The Rice–Ueda scale of the periodic Anderson model at infinite U

1. On the model and the zero of energy

Take a lattice of L sites, L → ∞, at zero temperature. Each site carries a conduction orbital c and a localised orbital f, both with N ≥ 2 flavours m = 1, …, N. For spin 1/2 without orbital degeneracy, N = 2. The Hamiltonian is

H = Σ_km ε_k c†_km c_km + ε_f Σ_im n_im + V Σ_im (c†_im f_im + f†_im c_im) + U Σ_i Σ_(m<m′) n_im n_im′,  (1)

where n_im = f†_im f_im, the hybridisation V > 0 is local, and U = ∞, so that a site holds at most one f electron. The conduction band has width W and a constant density of states ρ = 1/W per site and flavour.

There are N electrons per site. If each site keeps one of them in its f orbital, the other N − 1 fill the fraction (N − 1)/N of the conduction band. We put the zero of energy at the Fermi level of that state. The band then runs from −D to W/N, with

D = (N − 1)W/N.

The f level lies below this zero: ε_f = −|ε_f|. Every "scale" below is an energy.

2. On the trial state

The Gutzwiller state is |Ψ⟩ = Π_i P_i |Φ⟩. Here |Φ⟩ is a product of N identical, translation-invariant Slater determinants, one for each flavour, each with one electron per site shared between c and f. Brackets ⟨…⟩ denote averages in |Φ⟩. Write n for the f occupation per site, with 0 < n < 1, and

ν = n/N,  δ = 1 − n

for the occupation per flavour and the deficit from one.

The operator P_i acts on the f configuration of site i. It multiplies the empty configuration |0⟩ by a, each singly occupied configuration |m⟩ by b, and every other configuration by zero:

P_i = a|0⟩⟨0| + b Σ_m |m⟩⟨m|,  a, b > 0.

The interaction term of (1) therefore gives no contribution to the energy of |Ψ⟩.

3. On fixing the two weights

Because |Φ⟩ is a product over flavours, the N occupations on one site are statistically independent. The site is empty with probability (1 − ν)^N, and it holds a given flavour and no other with probability ν(1 − ν)^(N−1).

We choose a and b so that P_i preserves the norm and the f occupation: ⟨P_i²⟩ = 1 and ⟨P_i² n_im⟩ = ν. The second condition reads b²ν(1 − ν)^(N−1) = ν. The singly occupied configurations then carry total weight n, and the first condition leaves a²(1 − ν)^N = 1 − n. Hence

a² = (1 − n)/(1 − ν)^N,  b² = 1/(1 − ν)^(N−1).  (2)

4. On what the Gutzwiller approximation assumes

The Gutzwiller approximation is the following premise. In the expectation value of a term of H, keep P_i on the site where that term contains an f operator, and replace every other P_j by 1. In the norm, replace all of them by 1.

The choice (2) makes this replacement an identity for any single factor. Average P_j² over the N − 1 flavours other than m. If flavour m is occupied, the other flavours have to be absent, and the average is b²(1 − ν)^(N−1) = 1. If flavour m is vacant, either none or one of the others is present, and the average is

a²(1 − ν)^(N−1) + (N − 1)b²ν(1 − ν)^(N−2) = [1 − n + (N − 1)ν]/(1 − ν) = 1.

Seen from flavour m, the averaged P_j² is thus the unit operator. It follows that ⟨P_j² O⟩ = ⟨O⟩ for any bilinear operator O of one flavour that commutes with P_j. What the premise discards is the joint effect of factors on two or more sites.

Under this premise the conduction energy keeps its value in |Φ⟩. So does the f-level energy, which is ε_f n per site by the second condition of comment 3.

5. On where the denominator of q comes from

The operator f_im lowers the f occupation by one, and P_i removes every configuration with two or more f electrons. Between two factors P_i, the single surviving process is |m⟩ → |0⟩:

P_i f_im P_i = ab f_im Π_(m′≠m) (1 − n_im′).

The average factorises over flavours, and each of the N − 1 spectator flavours supplies a factor 1 − ν:

⟨c†_im P_i f_im P_i⟩ = ab(1 − ν)^(N−1) ⟨c†_im f_im⟩.

Call the prefactor √q. Squaring it and inserting (2) gives

q = (1 − n)/(1 − n/N).  (3)

The hybridisation is thereby replaced by Ṽ, with Ṽ² = qV². The numerator of q is the probability that the projected site is empty and can accept an electron. The denominator is the probability that flavour m is vacant in |Φ⟩, which is the condition the Pauli principle had already imposed before the projection.

The minimisation will need the slope

q′(n) = −(1 − 1/N)/(1 − ν)².  (4)

As n → 1, q vanishes while q′ tends to −N/(N − 1).

6. On why the f level moves

The energy per site is now the conduction energy of |Φ⟩, plus ε_f n, plus the hybridisation energy of |Φ⟩ evaluated with Ṽ. Since Ṽ depends on |Φ⟩ through n, we minimise in two stages: first over |Φ⟩ at fixed n, then over n.

For the first stage introduce a Lagrange multiplier η and the one-particle Hamiltonian

H_eff = Σ_km ε_k c†_km c_km + η Σ_im n_im + Ṽ Σ_im (c†_im f_im + f†_im c_im).

For any |Φ⟩ with occupation n, the energy per site equals ⟨H_eff⟩/L + (ε_f − η)n. Choose η so that the ground state of H_eff has this occupation. No other |Φ⟩ with the same n has a lower ⟨H_eff⟩, so that ground state is the constrained minimum. With E_b its energy per site,

E(n) = E_b(η, Ṽ²) + (ε_f − η)n.  (5)

The multiplier η is the renormalised f level.

7. On doing the band integrals

For each k and m, H_eff is a 2 × 2 matrix with diagonal elements ε = ε_k and η and off-diagonal element Ṽ. Its eigenvalues are

E_±(ε) = (ε + η)/2 ± (1/2)√[(ε − η)² + 4Ṽ²].  (6)

They obey (E_+ − η)(η − E_−) = Ṽ², so the lower band lies below η and the upper band above it. Each band holds N electrons per site. The ground state therefore fills the lower band and leaves the upper one empty.

The square root disappears if we integrate over x = η − E_− > 0. The eigenvalue equation gives

ε = η − x + Ṽ²/x,  dε = −(1 + Ṽ²/x²) dx.  (7)

Thus x falls as ε rises. Let x₁ be its value at the top of the conduction band and x₂ > x₁ its value at the bottom:

W/N = η − x₁ + Ṽ²/x₁,  −D = η − x₂ + Ṽ²/x₂.  (8)

The amplitudes u_c and u_f of the lower eigenvector satisfy Ṽu_c + xu_f = 0, so its f weight is Ṽ²/(Ṽ² + x²). Multiplied by the Jacobian in (7), this weight becomes Ṽ²/x². Integration from x₁ to x₂ gives

n = NρṼ²(1/x₁ − 1/x₂).  (9)

The band energy is Nρ times the integral of E_− = η − x over ε. The constant η contributes Nη, and x times the Jacobian is x + Ṽ²/x. Therefore

E_b = Nη − Nρ[(x₂² − x₁²)/2 + Ṽ² ln(x₂/x₁)].  (10)

We also need the derivative of E_b with respect to Ṽ² at fixed η. Differentiating the first relation of (7) at fixed ε and η gives ∂E_−/∂(Ṽ²) = −1/(x + Ṽ²/x). Multiplied by the Jacobian this is −1/x, so

∂E_b/∂(Ṽ²) = −Nρ ln(x₂/x₁).  (11)

8. On eliminating everything in favour of n

Subtract the second equation of (8) from the first:

W = x₂ − x₁ + Ṽ²(1/x₁ − 1/x₂).

By (9) the last term is νW, which fixes x₂ − x₁. Equation (9) can also be written νW = Ṽ²(x₂ − x₁)/(x₁x₂), which then fixes the product. With (3),

x₂ − x₁ = (1 − ν)W,  x₁x₂ = Ṽ²(1 − ν)/ν = V²δ/ν.  (12)

The positive solution is

x₁ = (1/2){√[(1 − ν)²W² + 4V²δ/ν] − (1 − ν)W}.  (13)

From (12), Ṽ²/x₁ = νx₂/(1 − ν) = νW + νx₁/(1 − ν). Inserting this in the first equation of (8) yields

η = Wδ/N + x₁(1 − 2ν)/(1 − ν).  (14)

Both terms are positive, because ν < 1/N ≤ 1/2. The renormalised level thus lies above the zero of energy, although the bare level lies below it. Equations (5), (10) and (12)–(14) give E as an explicit function of n.

9. On differentiating the energy

In (5), n appears explicitly, through η, and through Ṽ². By the Hellmann–Feynman theorem ∂E_b/∂η = n, so the two terms containing dη/dn cancel. What remains is

E′(n) = ε_f − η + V²q′(n) ∂E_b/∂(Ṽ²).

With (4), (11) and the abbreviation r = x₂/x₁,

E′(n) = −|ε_f| − η + NρV² [(1 − 1/N)/(1 − ν)²] ln r.  (15)

The first two terms favour filling the f level. The last term opposes it, since raising n lowers q and so costs hybridisation energy. The coefficient of the logarithm contains the slope of q, which stays finite where q itself vanishes.

10. On the absence of a Brinkman–Rice transition

A Brinkman–Rice transition would mean that the minimum of E reaches n = 1, where q = 0, at some nonzero V. Equation (15) excludes this.

As n → 0, (12) makes x₁ and x₂ diverge at finite difference. Then r → 1 and η → +∞, so E′ → −∞. As n → 1, we have x₁ → 0, x₂ → D and η → 0. The logarithm diverges and E′ → +∞.

Between these ends E′ rises strictly. To see this, use (12) to write

(r − 1)²/r = (W/V)² ν(1 − ν)²/(1 − Nν).

The logarithmic derivative of the right side with respect to ν is 1/ν + N/(1 − Nν) − 2/(1 − ν). It is positive, since for N ≥ 2 the second term exceeds the third. The left side increases with r for r > 1, so r increases with n. The coefficient of ln r in (15) increases too. The product x₁x₂ decreases, and hence so does x₁ = √(x₁x₂/r). The positive factor (1 − 2ν)/(1 − ν) decreases as well, so by (14) η decreases.

E therefore has a single minimum, and it lies at n < 1 for every V > 0 and finite ε_f. From here on n, δ, q, η and r take their values at this minimum.

11. On extracting the exponential

Define

g = N²ρV²/(N − 1),  Λ = |ε_f|/g = (N − 1)|ε_f|/(N²ρV²).

Since 1 − ν = (1 − 1/N)[1 + δ/(N − 1)], the condition E′ = 0 becomes

ln r = Λ (1 + η/|ε_f|) [1 + δ/(N − 1)]².  (16)

Now let V → 0 at fixed N, W and ε_f, so that Λ → ∞. The sign ≃ will mean that the ratio of the two sides tends to 1 in this limit.

The two factors that multiply Λ in (16) sit in an exponent. To drop them we must show that they differ from 1 by much less than 1/Λ. Both exceed 1, so r > exp(Λ). By (12), x₂ = (1 − ν)W/(1 − 1/r) then stays bounded, and x₁ = x₂/r is at most of order exp(−Λ). Because 1/V² is proportional to Λ, the deficit δ = νx₁x₂/V² is at most of order Λ exp(−Λ). By (14) the same bound holds for η. Equation (16) now shows that ln r − Λ is at most of order Λ² exp(−Λ), which tends to zero.

Hence r ≃ exp(Λ) and x₂ ≃ D, and x₁ ≃ T_lat, where

T_lat = D exp[−(N − 1)|ε_f|/(N²ρV²)].  (17)

This is the Rice–Ueda scale. Equations (12) and (3) express the deficit and the renormalisation factor through it:

δ ≃ T_lat/g,  q ≃ T_lat/(NρV²).

12. On what the scale measures

By a gap we mean a gap of H_eff at the minimum. Both branches of (6) rise with ε. The top of the filled band is therefore η − x₁, and the bottom of the empty band is η + Ṽ²/x₂. By (12), Ṽ²/x₂ = νx₁/(1 − ν), so the indirect gap is

Δ = x₁/(1 − ν) = W/(r − 1) ≃ W exp(−Λ).  (18)

The smallest separation of the branches at equal k occurs at ε = η, provided η lies inside the conduction band. This direct gap is

Δ_dir = 2Ṽ = 2√(νx₂Δ),  (19)

so its exponent is half that of Δ.

The scale is also a binding energy. The state with n = 1 has q = 0 and energy E(1) = ε_f − NρD²/2 per site. The gain relative to it is B = E(1) − E(1 − δ), which is the integral of E′(1 − s) over s from 0 to δ. On this interval (12) gives x₁ ≃ gs, and (15) becomes −|ε_f| + g ln[D/(gs)]. By the bounds of comment 11, the omitted terms contribute a vanishing fraction of gδ to the integral. Integration gives

B ≃ δ{−|ε_f| + g ln[D/(gδ)] + g}.

Since gδ ≃ D exp(−|ε_f|/g), the sum of the first two terms in the braces, divided by g, tends to zero. This leaves

B ≃ gδ ≃ T_lat.  (20)

13. On the impurity scale used for comparison

Keep a single f site, with the same ε_f, V, N and U = ∞, in the same conduction band filled to zero energy. Let |F⟩ be this Fermi sea with the f orbital empty. We define the impurity scale through the binding energy of the Varma–Yafet trial state

|ψ⟩ = α|F⟩ + Σ_km β_k f†_m c_km|F⟩,

where k runs over the occupied states. Each component holds at most one f electron. The component with a hole at k has energy ε_f − ε_k relative to |F⟩ and is coupled to |F⟩ by V/√L. Varying the amplitudes gives, for the energy ω relative to |F⟩,

ωα = N(V/√L) Σ_k β_k,  (ω − ε_f + ε_k)β_k = (V/√L)α.

Eliminating β_k leaves

ω = NρV² ∫ dε/(ω − ε_f + ε),

with ε running from −D to 0. At V = 0 the lowest energy in this space is ε_f, so put ω = ε_f − B_imp with B_imp > 0. The integral then gives

|ε_f| + B_imp = NρV² ln(1 + D/B_imp).  (21)

The left side rises with B_imp and the right side falls from infinity to zero, so there is one root. With

Λ₀ = |ε_f|/(NρV²),

equation (21) implies B_imp < D/[exp(Λ₀) − 1]. Thus B_imp/(NρV²) → 0 as V → 0, and B_imp ≃ T_imp, where

T_imp = D exp[−|ε_f|/(NρV²)].  (22)

14. On comparing the two exponents

By (20) and (22), both scales are binding energies per f site, and they have the same prefactor D. Their exponents are related by

Λ = (1 − 1/N)Λ₀,  T_lat/T_imp = exp(Λ₀/N).  (23)

For N = 2 the lattice exponent is half the impurity exponent, and T_lat = √(D T_imp). As N → ∞ at fixed NρV² and ε_f, Λ₀ stays fixed, the exponents become equal and the ratio of the scales tends to 1. The order of the limits matters: at any fixed N the ratio grows without bound as V → 0.

The difference comes from the denominator of (3). If q were 1 − n, its slope would be −1, and the condition E′ = 0 would read |ε_f| + η = NρV² ln r, with the same coefficient of the logarithm as (21). The denominator steepens the slope at n = 1 by the factor N/(N − 1), and Λ is smaller than Λ₀ by that factor.

The premises of (23) are infinite U, a local hybridisation that conserves flavour, a constant density of states, N electrons per site, the flavour-symmetric state of comment 2 evaluated in the Gutzwiller approximation, the impurity state of comment 13, and the limit V → 0.

15. Numerical illustration: a model hybridisation gap

As a model system for a hybridisation gap in the SmB6 setting, take N = 2 with the assumed parameters W = 4 eV, ε_f = −1 eV and V = 0.4 eV. The results belong to this model and are not values for the compound.

The parameters give D = 2 eV and ρV² = 40 meV, so that Λ = 6.25 and Λ₀ = 12.5. Solving (16), with (12)–(14), gives

deficit δ = 0.0162
f occupation n = 0.984
renormalisation factor q = 0.0320
renormalised level η = 32.6 meV
distance from η down to the top of the filled band x₁ = 2.59 meV.

The level η lies inside the conduction band, so (19) applies along with (18). The indirect gap is Δ = 5.11 meV and the direct gap is Δ_dir = 143 meV.

The limiting form W exp(−Λ) gives 7.72 meV, and the gap from the full equation is 0.66 times this. The reduction comes from the two factors in (16), which raise ln r from 6.25 to 6.66. With the hybridisation lowered to an assumed 0.3 eV and the other parameters unchanged, the ratio of the gap to its limiting form is 0.986, closer to 1 in accordance with comment 11.

At V = 0.4 eV the Rice–Ueda scale (17) is T_lat = 3.86 meV, and the binding energy from (5) and (10) is B = 3.09 meV per site. The impurity scale (22) is T_imp = 0.00745 meV, and the root of (21) agrees with it to better than one part in a thousand. Halving the exponent thus puts the lattice scale of this model above its impurity scale by the factor T_lat/T_imp = 518.

The hybridisation V is varied in the figure at fixed N = 2, W = 4 eV and ε_f = −1 eV, with the binding energies B and B_imp and their limiting forms T_lat and T_imp on a logarithmic axis. As V decreases, B approaches T_lat from below, while B_imp stays close to T_imp over the whole range. The lattice and impurity curves move apart as V falls, because the lattice exponent is half the impurity exponent.

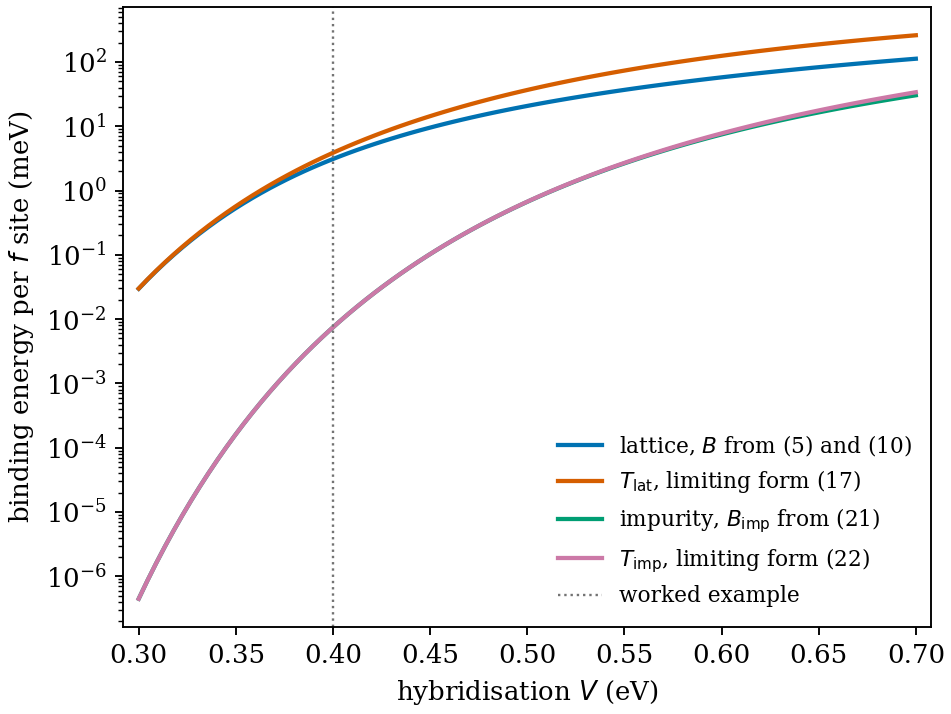

